Question

An electroless nickel bath, stabilised with lead ions, plates a large square array of circular pads set flush in an insulating plane. The pads have diameter 5 µm (radius a) and pitch p = 50 µm, and cover the area fraction f = πa²/p². Lead moves by steady diffusion, with coefficient D, through a stagnant layer of thickness δ, at whose outer boundary its concentration has the bulk value c. Every lead ion that reaches a pad is taken up, and the plane between the pads takes up none. The pads stay flat, and a ≪ p ≪ δ. A pad is taken to stop plating when the mean lead flux J to it, per unit pad area, exceeds a threshold J*.

Assume D = 1.0 × 10⁻⁹ m²/s, c = 0.005 mol/m³, δ = 300 µm and J* = 1.8 × 10⁻⁶ mol/(m² s). All numerical results belong to this model.

Find J. Then predict the sign and size of its response to each change below, first by reasoning and then by calculation, and decide whether the pads still plate. Each change is made from the starting state.

(a) The lead concentration is doubled.
(b) Stirring halves δ.
(c) The pitch is doubled.
(d) The pad radius is halved at fixed pitch.
(e) The whole layout is scaled to half size.

Finally, find the largest pitch at which the original pads plate, and the smallest isolated pad that plates.

Solution

1. One pad

Let r be the distance from the pad's axis, z the height above the plane, and c₀ the ambient concentration far from the pad. The concentration

C = c₀{1 − (2/π) arcsin[2a/(s₊ + s₋)]}, with s± = √[(r ± a)² + z²],

satisfies Laplace's equation, vanishes on the pad and gives no flux through the rest of the plane. Counting flux towards the surface as positive, the local flux on the pad is D ∂C/∂z = 2Dc₀/[π√(a² − r²)]. Its integral over the pad is the uptake rate

I = 4Dac₀. (1)

At distances R ≫ a the concentration is c₀ − I/(2πDR), the field of a point sink.

2. The array

Since a ≪ p, each pad sees the others as point sinks. The Fourier components of this lattice of sinks have the common amplitude I/p² and wave numbers G = 2πq/p, where q = √(m² + n²) with integers m and n. The uniform component gives a linear profile across the layer. For p ≪ δ each other component lowers the concentration with amplitude I exp(−Gz)/(Dp²G). Directly above a sink,

C = c − I(δ − z)/(Dp²) − [I/(Dp)] Σ exp(−2πqz/p)/(2πq),

where the sum omits m = n = 0. Removing the pad's own contribution, −I/(2πDz), and letting z → 0 leaves the ambient concentration in which that pad sits:

c₀ = c − Iδ/(Dp²) + κI/(Dp).

Here κ is the limit of 1/(2πt) − Σ exp(−2πqt)/(2πq) as t = z/p → 0, and numerical evaluation gives κ = 0.621. For a ≪ p we take c₀ as uniform over the pad. Substitution in (1) gives I = Dc/[1/(4a) + (δ − κp)/p²], and division by πa² gives

J = Dc/[πa/4 + f(δ − κp)]. (2)

For p ≪ δ we drop κp and obtain the working result

J = Dc/L, with L = πa/4 + fδ. (3)

The inequality of arithmetic and geometric means gives L ≥ (πa/p)√(aδ). The dropped term κfp is therefore at most the fraction κ√(a/δ) of L, which is 5.7 % for the starting values.

3. Limits and the rule of response

The two terms of L act as resistances in series. The disc term πa/4 describes convergence onto one pad, and the layer term fδ describes transport across the layer that all pads share. The layer's share of the total is

w = fδ/L = 4aδ/(p² + 4aδ).

For w → 0, J tends to the isolated-disc value 4Dc/(πa). For w → 1, the flux per unit area of the whole plane, fJ, tends to the blanket value Dc/δ of a fully plated surface.

Logarithmic differentiation of (3) gives the response to small changes:

d ln J = d ln D + d ln c − (1 + w) d ln a + 2w d ln p − w d ln δ.

Since 0 < w < 1, each coefficient has a fixed sign. For finite changes at fixed D, with primes marking the new values,

J′/J = (c′/c)/[(1 − w)(a′/a) + w f′δ′/(fδ)]. (4)

In the starting state f = 0.00785, the disc term is 1.96 µm and the layer term is 2.36 µm, so w = 0.545. The flux is J = 1.16 × 10⁻⁶ mol/(m² s), which is 69.4 times the blanket value. Since J/J* = 0.643, the pads plate.

4. The changes

(a) Concentration doubled. Reasoning: the diffusion problem is linear and its geometry is unchanged, so every gradient doubles. Calculation: (4) gives J′/J = 2 for any w.

(b) Layer halved. Reasoning: the shared resistance halves and the disc resistance stays, so J rises, by less than a factor of 2. Calculation: J′/J = 1/(1 − w/2) = 1.38. The same stirring doubles the blanket flux and leaves the isolated-disc flux unchanged.

(c) Pitch doubled. Reasoning: a quarter as many pads draw on the layer, so the concentration around each is higher. The layer term falls to a quarter and the disc term stays, so J rises, by less than a factor of 4. Calculation: J′/J = 1/(1 − 3w/4) = 1.69. By (4), no widening of the pitch or thinning of the layer can raise J by more than the factor 1/(1 − w) = 2.20.

(d) Radius halved. Reasoning: the disc term halves and the layer term falls to a quarter, so J rises by a factor between 2 and 4. The pad area falls to a quarter, so the uptake per pad falls. Calculation: J′/J = 1/[(1 − w)/2 + w/4] = 2.75, and I′/I = 0.6875.

(e) Layout halved. Reasoning: radius and pitch shrink together, so f and the layer term stay while the disc term halves. J rises, by less than a factor of 2. Calculation: J′/J = 1/[(1 − w)/2 + w] = 1.29. The rise is smaller than in (d) because four times as many pads of the same size now share the supply.

The table compares each new flux with the threshold, first from (3) and then from (2), which retains κ.

Change | J′/J from (3) | J′/J* from (3) | J′/J* from (2) | Outcome
(a) c doubled | 2 | 1.29 | 1.36 | stops
(b) δ halved | 1.38 | 0.884 | 0.959 | plates
(c) p doubled | 1.69 | 1.09 | 1.14 | stops
(d) a halved | 2.75 | 1.77 | 1.84 | stops
(e) a and p halved | 1.29 | 0.832 | 0.864 | plates

Both formulas give the same outcome in all five cases.

5. The limits of plating

By (3), the condition J ≤ J* is L ≥ L*, where L* = Dc/J* = 2.78 µm. The disc term of the original pads is smaller than L*, so the layer term must supply the difference. Solving πa²δ/p² ≥ L* − πa/4 gives the largest pitch,

p* = a√[πδ/(L* − πa/4)] = 85 µm.

Solving (2) for the same threshold gives 78 µm.

The flux rises with pitch, crosses the threshold at which plating stops, and then bends over towards the isolated-disc value as the pads compete less for lead. The curves show J/J* against p from (3) and from (2), for pads of diameter 5 µm with δ = 300 µm and c = 0.005 mol/m³. Retaining κ raises the flux only slightly, but the curves are shallow near the threshold, so the crossing moves from 85 µm to 78 µm.

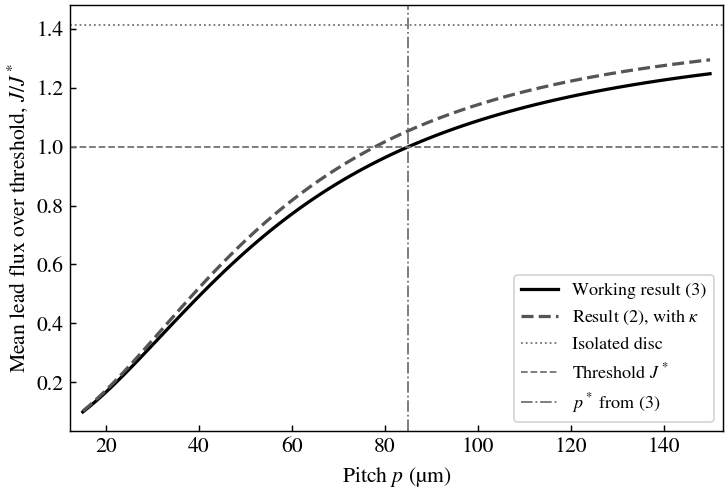

An isolated pad has L = πa/4, so it plates if its diameter is at least 8L*/π = 7.07 µm. An isolated pad of diameter 5 µm receives 1.41 J* and stops, while a blanket surface in the same bath receives 0.00926 J* and plates. For the isolated pad to plate, the lead concentration must be lowered to πaJ*/(4D) = 0.00353 mol/m³ or less.